# Appendix A. The continued-fraction pole expansion of the Fermi function

## A.1 Conventions and statement

Let $H$ be a bounded Hermitian one-electron Hamiltonian in an orthonormal basis, in equilibrium at chemical potential $\mu$ and inverse temperature $\beta=1/k_BT$. Its spectrum lies within $\Delta E$ of $\mu$. The density matrix per spin is $\rho=f(\beta(H-\mu))$, with

$$f(x)=\frac{1}{1+e^{x}}=\frac12-\frac12\tanh\frac x2 .$$

Throughout, $x$ is real, $y=x/2$, $N$ is a positive integer and $M=2N$. The approximant of depth $M$ is

$$f_N(x)=\frac12-\cfrac{x/4}{1+\cfrac{y^2}{3+\cfrac{y^2}{\ddots+\cfrac{y^2}{2M-1}}}}\,. \tag{A1}$$

Let $B$ be the real symmetric $M\times M$ matrix whose nonzero elements are

$$B_{n,n+1}=B_{n+1,n}=d_n=\frac{1}{2\sqrt{(2n-1)(2n+1)}},\qquad n=1,\dots,M-1. \tag{A2}$$

Ozaki's expansion consists of three statements.

1. **Convergence.** $f_N(x)\to f(x)$ as $N\to\infty$ for every real $x$.
2. **Poles.** Let $b_1>\dots>b_N$ be the positive eigenvalues of $B$, and $v_p$ the first components of the corresponding real normalised eigenvectors. Then

$$f_N(x)=\frac12-\sum_{p=1}^{N}R_p\left[\frac{1}{x-iz_p}+\frac{1}{x+iz_p}\right],\qquad z_p=\frac1{b_p},\qquad R_p=\frac{v_p^2}{4b_p^2}. \tag{A3}$$

3. **Range.** For a tolerance $0<\epsilon<1/2$, let $X_N$ be the largest number such that $|f_N-f|\le\epsilon$ on $|x|\le X_N$. Then $X_N$ grows as $N^2$, so the number of poles needed to cover the spectrum grows as $\sqrt{\beta\Delta E}$.

The difference $f_N-f$ is odd in $x$, so errors are estimated for $x>0$.

Both derivations use one piece of linear algebra. Since no $d_n$ vanishes, the eigenvalue equation of $B$ fixes an eigenvector from its first component. The eigenvalues are therefore simple and the first components nonzero. Reversing the sign of every second component turns an eigenvector for $b$ into one for $-b$ with the same first component. Zero is not an eigenvalue, because $\det B=(-1)^Nd_1^2d_3^2\cdots d_{M-1}^2$. The spectral theorem thus gives

$$\left[(1+ixB)^{-1}\right]_{11}=\sum_{p=1}^N\frac{2v_p^2}{1+x^2b_p^2}.$$

Multiplied by $x/4$, the $p$-th term becomes $2R_px/(x^2+z_p^2)$. Hence (A3) follows once it is shown that

$$f_N(x)=\frac12-\frac x4\left[(1+ixB)^{-1}\right]_{11}. \tag{A4}$$

## A.2 First derivation: a three-term recurrence

### The continued fraction

For $y>0$ define the positive functions

$$h_{-1}=\frac{\cosh y}{y},\qquad h_n=\frac{y^n}{2^{n+1}n!}\int_{-1}^{1}(1-s^2)^ne^{ys}\,ds\quad(n\ge0).$$

For $n\ge1$, multiply the identity

$$\frac{d^2}{ds^2}(1-s^2)^{n+1}=4n(n+1)(1-s^2)^{n-1}-2(n+1)(2n+1)(1-s^2)^n$$

by $e^{ys}$ and integrate the left side twice by parts. The boundary terms vanish, leaving

$$h_{n-1}-h_{n+1}=\frac{2n+1}{y}\,h_n. \tag{A5}$$

Direct integration gives $h_0=\sinh y/y$ and $h_1=\cosh y/y-\sinh y/y^2$, so (A5) holds for $n=0$ too. Put $a_n=(2n-1)/y$ and $r_n=h_n/h_{n-1}>0$. Then $r_0=\tanh y$, and (A5) reads $r_{n-1}=1/(a_n+r_n)$. After $m$ iterations,

$$\tanh y=\cfrac{1}{a_1+\cfrac{1}{a_2+\cdots+\cfrac{1}{a_m+r_m}}}\,. \tag{A6}$$

Let $t_m$ be this fraction with $r_m$ replaced by zero. Multiplying the numerator and denominator of each level by $y$ shows that $f_N=(1-t_M)/2$.

Each reciprocal reverses the order of positive numbers, so the right side of (A6) increases with $r_m$ for even $m$ and decreases for odd $m$. As the discarded remainder is positive,

$$0<t_M<\tanh y<t_{M+1}. \tag{A7}$$

### Poles and residues

Delete the first $n-1$ rows and columns of $1+ixB$, and let $g_n$ be the upper left element of the inverse of what remains. The Schur complement formula gives

$$g_n=\frac{1}{1+x^2d_n^2\,g_{n+1}},\qquad g_M=1.$$

With (A2), the quantities $k_n=(2n-1)/g_n$ obey

$$k_n=2n-1+\frac{y^2}{k_{n+1}},\qquad k_M=2M-1.$$

These are the successive denominators of (A1). Hence $f_N=1/2-x/(4k_1)=1/2-xg_1/4$, which is (A4), and the pole expansion (A3) follows.

### Error and range

By the Euler–Wallis relations, $t_n=P_n/Q_n$, where both sequences obey $P_n=a_nP_{n-1}+P_{n-2}$, starting from $(P_{-1},Q_{-1})=(1,0)$ and $(P_0,Q_0)=(0,1)$. Induction gives $P_{n+1}Q_n-P_nQ_{n+1}=(-1)^n$. The sum $\sigma_n=P_n+Q_n$ obeys the same recurrence with $\sigma_{-1}=\sigma_0=1$, and $1/(1+t_n)=Q_n/\sigma_n$. By (A7),

$$0<\frac1{1+t_M}-\frac1{1+\tanh y}<\frac{Q_M}{\sigma_M}-\frac{Q_{M+1}}{\sigma_{M+1}}=\frac1{\sigma_M\sigma_{M+1}}.$$

Since $(1+t_M)(1+\tanh y)<4$, this implies

$$0<f_N-f<\frac{2}{\sigma_M\sigma_{M+1}}. \tag{A8}$$

It remains to bound the growth of $\sigma_n$. The ratios $\nu_n=\sigma_n/\sigma_{n-1}$ satisfy $\nu_n=a_n+1/\nu_{n-1}$ with $\nu_0=1$. Compare them with the positive root of $\lambda_n=a_n+1/\lambda_n$,

$$\lambda_n=\frac{a_n}{2}+\sqrt{1+\frac{a_n^2}{4}}=\exp\left(\operatorname{arsinh}\frac{2n-1}{x}\right).$$

The inequalities $\lambda_n\le\nu_n\le\lambda_{n+1}$ hold for $n=0$. If they hold for $n-1$, then

$$\lambda_n=a_n+\frac1{\lambda_n}\le\nu_n\le a_n+\frac1{\lambda_{n-1}}\le\lambda_{n+1}.$$

The last step uses $a_{n+1}+a_{n-1}=2a_n$ and $|a_{n+1}|\ge|a_{n-1}|$. The inequalities therefore hold for all $n\ge0$, and in particular $\sigma_{M+1}>\sigma_M$. The function $\operatorname{arsinh}$ is concave for positive arguments and lies above its chord, so

$$\ln\sigma_M\ge\sum_{n=1}^M\operatorname{arsinh}\frac{2n-1}{x}\ge\sum_{n=1}^M\frac{2n-1}{2M}\operatorname{arsinh}\frac{2M}{x}=\frac M2\operatorname{arsinh}\frac{2M}{x}.$$

Inserted in (A8), this gives

$$0<f_N(x)-f(x)<2\exp\left(-2N\operatorname{arsinh}\frac{4N}{x}\right). \tag{A9}$$

At fixed $x$ the bound tends to zero as $N\to\infty$, which proves convergence. At fixed $N$ it increases with $x$, so setting it equal to $\epsilon$ gives a lower limit for $X_N$.

For an upper limit, apply $1/(a+1/w)<w$, valid for positive $a$ and $w$, to successive pairs of levels of the fraction. This gives $t_M<a_2+a_4+\dots+a_M=N(2N+1)/y$. Together with $f(x)<1/x$, it shows that $f_N-f>1/2-(2N^2+N+1)/x$. With $\Lambda=\ln(2/\epsilon)$, the two limits are

$$\frac{4N}{\sinh(\Lambda/2N)}\le X_N\le\frac{2N^2+N+1}{1/2-\epsilon}. \tag{A10}$$

The left side is asymptotic to $8N^2/\Lambda$ at large $N$. Both sides grow as $N^2$, which proves the third statement.

## A.3 Second derivation: Galerkin projection in imaginary time

### The Fermi function from a boundary-value problem

Let $\tau\in[0,1]$ be imaginary time in units of $\hbar\beta$, with the inner product $\langle u,w\rangle=\int_0^1u^*w\,d\tau$. Define

$$(Ku)(\tau)=\frac12\int_0^1\operatorname{sgn}(\tau-\tau')\,u(\tau')\,d\tau'.$$

The kernel is real and antisymmetric, so $K$ is anti-Hermitian. Moreover $(Ku)'=u$ and $(Ku)(1)=-(Ku)(0)=\langle1,u\rangle/2$. Thus $K$ inverts $d/d\tau$ with antiperiodic boundary conditions. The integral equation

$$u+xKu=1 \tag{A11}$$

is equivalent to $u'=-xu$ with $u(0)+u(1)=2$. Its solution is $u=2e^{-x\tau}/(1+e^{-x})$, for which $u(1)=2f(x)$. Evaluating (A11) at $\tau=1$ therefore gives

$$f(x)=\frac12-\frac x4\langle1,u\rangle. \tag{A12}$$

### Projection on polynomials

Let $u_M$ be the polynomial of degree below $M$ for which the residual of (A11) is orthogonal to all such polynomials. It exists and is unique, because the projection of $K$ is anti-Hermitian and has a purely imaginary spectrum. Define $F_N=1/2-x\langle1,u_M\rangle/4$, in keeping with (A12).

Let $L_n(\tau)$ be the Legendre polynomial of degree $n$ and argument $2\tau-1$. It satisfies $\langle L_n,L_m\rangle=\delta_{nm}/(2n+1)$, $L_n(1)=1$ and $L_n(0)=(-1)^n$. For $n\ge1$ one has $2(2n+1)L_n=L_{n+1}'-L_{n-1}'$, and $L_{n+1}-L_{n-1}$ vanishes at both ends. Consequently

$$KL_0=\frac{L_1}{2},\qquad KL_n=\frac{L_{n+1}-L_{n-1}}{2(2n+1)}\quad(n\ge1). \tag{A13}$$

In the orthonormal basis $\psi_n=(-i)^{n-1}\sqrt{2n-1}\,L_{n-1}$, $n\ge1$, this becomes

$$K\psi_n=i\,(d_n\psi_{n+1}+d_{n-1}\psi_{n-1}),\qquad d_0=0.$$

The projection of $K$ on the first $M$ basis functions is therefore $iB$. Since $\psi_1=1$, it follows that $\langle1,u_M\rangle=[(1+ixB)^{-1}]_{11}$. So $F_N$ equals the right side of (A4) and has the pole expansion (A3).

To identify $F_N$ with the continued fraction, write $u_M=\sum_{n=0}^{M-1}(2n+1)\xi_nL_n$, so that $\xi_0=\langle1,u_M\rangle$. By (A13), the projected equations are

$$(2n+1)\xi_n+y\,(\xi_{n-1}-\xi_{n+1})=\delta_{n0},\qquad\xi_{-1}=\xi_M=0.$$

Elimination from the last equation upwards gives $\xi_n=-\zeta_n\xi_{n-1}$ for $n\ge1$, with $\zeta_M=0$ and $\zeta_n=y/(2n+1+y\zeta_{n+1})$. The first equation then gives $\xi_0=1/(1+y\zeta_1)$. Written out, this is the fraction in (A1), so $F_N=f_N$.

### Closed form

The polynomial $w=1-xKu_M$ has degree at most $M$ and obeys $w(0)+w(1)=2$ and $w(1)=2f_N$. The projection condition makes $w-u_M$ orthogonal to all polynomials of degree below $M$, so $w-u_M=CL_M$ for some constant $C$. As $w'=-xu_M$,

$$w+\frac{w'}{x}=CL_M,\qquad\text{whence}\qquad w=C\sum_{k=0}^M\left(-\frac1x\right)^kL_M^{(k)}.$$

The derivatives at the ends are $L_M^{(k)}(1)=c_k$ and $L_M^{(k)}(0)=(-1)^{M+k}c_k$, where

$$c_k=\frac{(M+k)!}{k!\,(M-k)!}=\frac1{k!}\prod_{j=0}^{k-1}\left[M(M+1)-j(j+1)\right]. \tag{A14}$$

Put $Y(x)=\sum_{k=0}^Mc_kx^{-k}$. For even $M$, $w(0)=CY(x)$ and $w(1)=CY(-x)$. The boundary condition fixes $C$, and

$$f_N(x)=\frac{Y(-x)}{Z(x)},\qquad Z(x)=Y(x)+Y(-x). \tag{A15}$$

The function $Z$ is a sum of even powers of $1/x$ with positive coefficients. For $x>0$ it is decreasing and exceeds 2. Comparing the terms in $1/x$ of (A15) and (A3) at large $x$ gives the sum rule

$$\sum_{p=1}^NR_p=\frac{c_1}{4}=\frac{N(2N+1)}{2}. \tag{A16}$$

### Error and range

Primes now denote derivatives with respect to $x$. By (A14), $(k+1)c_{k+1}=[M(M+1)-k(k+1)]c_k$. With $\bar Y(x)=Y(-x)$, this recurrence is equivalent to

$$Y''-Y'=\frac{M(M+1)}{x^2}Y,\qquad\bar Y''+\bar Y'=\frac{M(M+1)}{x^2}\bar Y.$$

The combination $\bar Y'Y-Y'\bar Y+Y\bar Y$ then has zero derivative, and its value at $x\to\infty$ is 1. Division by $Z^2$ gives the Riccati equation

$$f_N'+f_N(1-f_N)=\frac1{Z^2}. \tag{A17}$$

The Fermi function obeys the same equation with zero on the right, and both functions equal $1/2$ at $x=0$. For $t=1-2f_N$, (A17) reads $t'=(1-t^2)/2-2/Z^2$. Fix $X>0$ and define $\eta\in(0,1)$ by $\eta^2=1-4/Z(X)^2$. On $0<x\le X$, the decrease of $Z$ implies

$$\frac{\eta^2-t^2}{2}\le t'\le\frac{1-t^2}{2}.$$

The comparison theorem for first-order differential equations, with $t(0)=0$, gives $\eta\tanh(\eta y)\le t\le\tanh y$. Concavity gives $\tanh(\eta y)\ge\eta\tanh y$. Hence $0\le\tanh y-t\le1-\eta^2$, that is,

$$0\le f_N(x)-f(x)\le\frac{2}{Z(X)^2},\qquad0<x\le X. \tag{A18}$$

Since $Z(X)>2c_2/X^2$ and $c_2$ grows without bound with $N$, this proves convergence.

Now let $N$ and $x$ tend to infinity together, with $8N^2/x\to\ell>0$. By (A14), each term $c_kx^{-k}$ tends to $(\ell/2)^k/k!$ and is bounded by $[M(M+1)/x]^k/k!$. Dominated convergence gives $Y(\pm x)\to e^{\pm\ell/2}$, while $f(x)\to0$. Therefore

$$f_N(x)-f(x)\to\frac1{1+e^{\ell}},\qquad\frac2{Z(x)^2}\to\frac{1}{2\cosh^2(\ell/2)}<2e^{-\ell}. \tag{A19}$$

By the second limit and (A18), the tolerance is met at large $N$ throughout the interval ending at $x=8N^2/\Lambda$. By the first, it is violated at $x=8N^2/\ell$ for any $\ell<\ln(1/\epsilon-1)$. Thus

$$\frac{8}{\ln(2/\epsilon)}\le\liminf_{N\to\infty}\frac{X_N}{N^2}\le\limsup_{N\to\infty}\frac{X_N}{N^2}\le\frac{8}{\ln(1/\epsilon-1)}. \tag{A20}$$

This proves the third statement. The condition $X_N\ge\beta\Delta E$ is met, to leading order at large $\beta\Delta E$ and fixed $\epsilon$, by

$$N\simeq\sqrt{\frac{\beta\Delta E}{8}\ln\frac2\epsilon}\,. \tag{A21}$$

## A.4 Equilibrium density of a model gold-chain junction

Let $G(E)=(E-H)^{-1}$. Substituting $\beta(H-\mu)$ for $x$ in (A3) gives

$$\rho_N=\frac12+k_BT\sum_{p=1}^NR_p\left[G(E_p)+G(E_p)^\dagger\right],\qquad E_p=\mu+iz_pk_BT. \tag{A22}$$

By the spectral theorem, the operator norm of $\rho_N-\rho$ is at most the largest value of $|f_N-f|$ on $|x|\le\beta\Delta E$. The bounds (A9) and (A18), evaluated at $\beta\Delta E$, therefore apply to every element of the density matrix.

The poles and weights depend on $N$ and not on $H$ or $T$. For $N=5$, diagonalising $B$ gives the following values, whose weights add up to 27.5, as (A16) requires.

| $p$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $z_p$ | 3.1416 | 9.4248 | 15.762 | 24.877 | 70.527 |
| $R_p$ | 1.0000 | 1.0000 | 1.0484 | 2.3218 | 22.130 |

Represent the junction by a chain with one orbital per atom at $T$ = 300 K. Two semi-infinite leads have zero on-site energy and hopping $-\gamma$, and are half filled, so $\mu=0$. A central atom with level $E_d$ couples to each lead with hopping $-\gamma_c$. The assumed parameters are $\gamma$ = 2.5 eV, $\gamma_c$ = 1.5 eV and $E_d$ = 0.5 eV. The results below belong to this model and are not properties of gold.

The Green's function of the end atom of a lead solves $g_L=1/(E-\gamma^2g_L)$ and decays as $1/E$. On the central atom, $G_{dd}=1/(E-E_d-\Sigma)$ with $\Sigma=2\gamma_c^2g_L$. Put $\kappa=\gamma_c^2/\gamma^2$. Outside the band $|E|\le2\gamma$, the function $E-\Sigma$ is increasing, and at the band edges it equals $\pm2\gamma(1-\kappa)$. The parameters satisfy $|E_d|<2\gamma(1-\kappa)$, so there is no bound state. Hence $\Delta E=2\gamma$ and $\beta\Delta E$ = 193.

On the imaginary axis, with $\omega_p=z_pk_BT$, (A22) gives the central occupation per spin as

$$n_N=\frac12-2k_BT\sum_{p=1}^N\frac{R_pE_d}{E_d^2+\left[(1-\kappa)\omega_p+\kappa\sqrt{\omega_p^2+4\gamma^2}\right]^2}. \tag{A23}$$

On the real axis, $E=2\gamma\cos\theta$ and the retarded solution is $g_L=e^{-i\theta}/\gamma$. Integrating $f$ against the local density of states $-\operatorname{Im}G_{dd}/\pi$ gives

$$n=\frac1\pi\int_0^\pi\frac{\kappa\sin^2\theta\;f(2\beta\gamma\cos\theta)}{\left[(1-\kappa)\cos\theta-E_d/2\gamma\right]^2+\kappa^2\sin^2\theta}\,d\theta. \tag{A24}$$

The result is $n$ = 0.392105. With $f_N$ in place of $f$, the same integral equals $n_N$. For $N=5$ the pole sum (A23) gives 0.410470 and the integral gives 0.410470. The table lists the occupation error from the integral, then the error of $f_N$ and its two bounds at the band edge $x=\beta\Delta E$.

| $N$ | $n_N-n$ | $f_N-f$ | Bound (A9) | Bound (A18) |
|---|---|---|---|---|
| 5 | 0.018 | 0.24 | 0.71 | 0.37 |
| 10 | 2.4 × 10⁻⁴ | 0.013 | 0.033 | 0.026 |
| 20 | 1.8 × 10⁻¹⁰ | 5.5 × 10⁻⁸ | 2.0 × 10⁻⁷ | 1.2 × 10⁻⁷ |

For a tolerance of 10⁻⁶, the bound (A9) guarantees that 19 poles in the upper half plane suffice, while the asymptotic form (A21) gives 18.7. For a spectrum four times as wide, (A9) calls for 38 poles.

The rise of the error towards $1/2$ moves to about four times larger $x$ each time $N$ is doubled, as the $N^2$ growth of the range requires. The figure shows $f_N-f$ against $x$ for the three values of $N$ in the table, each curve lying below its bound (A9). At the band edge of the model, $\beta\Delta E$ = 193 for $T$ = 300 K, only the largest of the three meets the tolerance $\epsilon$ = 10⁻⁶.

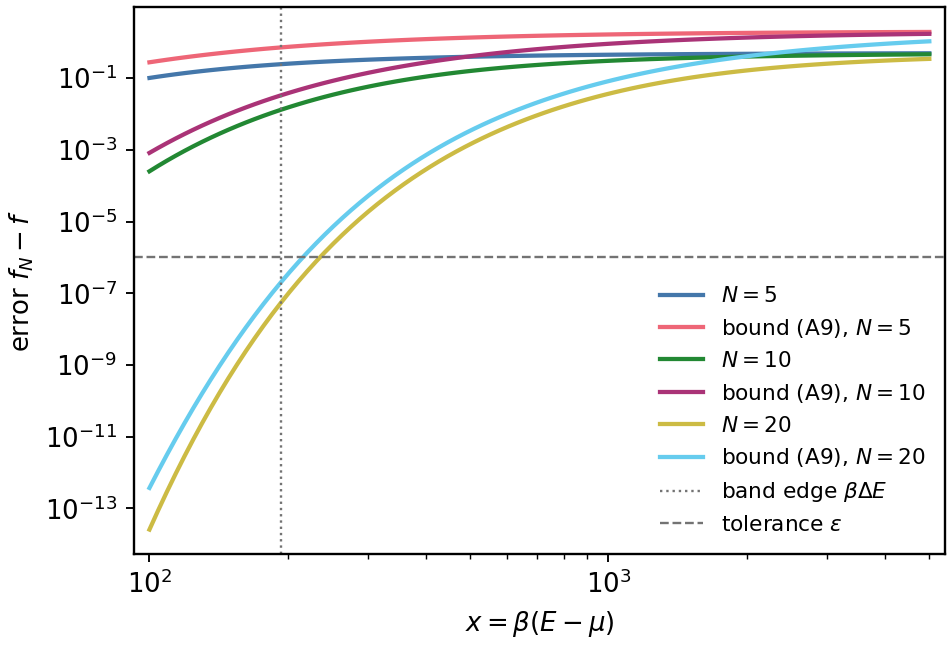

## A.5 What each route assumes

**Both routes** take $x$ real and the depth even, and use the spectral decomposition of $B$ in Section A.1. At odd depth the symmetric spectrum would contain a zero eigenvalue, adding a term linear in $x$ to (A3). The passage to the density matrix requires a Hermitian $H$, a single chemical potential and $T>0$. The complex energies in (A22) enter through the identity (A3), so no error estimate at complex $x$ is needed. The width $\Delta E$ must cover empty as well as occupied states: $f_N\to1/2$ as $|x|\to\infty$, so a level far outside the range is counted as half filled.

**The first route** starts from the hyperbolic tangent. It needs the recurrence (A5) and the positivity of the integrals $h_n$, which fixes the sign of the remainder and brackets $\tanh y$ between successive approximants. Its estimates use the Euler–Wallis relations, the linear growth of $a_n$ and the concavity of $\operatorname{arsinh}$. The matrix $B$ enters afterwards, as a representation of the finite fraction. This route yields the elementary bounds (A9) and (A10) at every finite $N$.

**The second route** starts from the antiperiodic problem (A11) and does not presuppose a continued fraction. It needs a polynomial trial space, the requirement that the residual be orthogonal to that space, and the Legendre identities. The matrix $iB$ arises as the projected inverse of the imaginary-time derivative, and the fraction results from Gaussian elimination. Convergence follows from the Riccati equation and the comparison theorem, without appeal to completeness of the basis. This route yields the closed form (A15), the sum rule (A16) and the limiting error (A19), which confines the coefficient of $N^2$ to the interval (A20).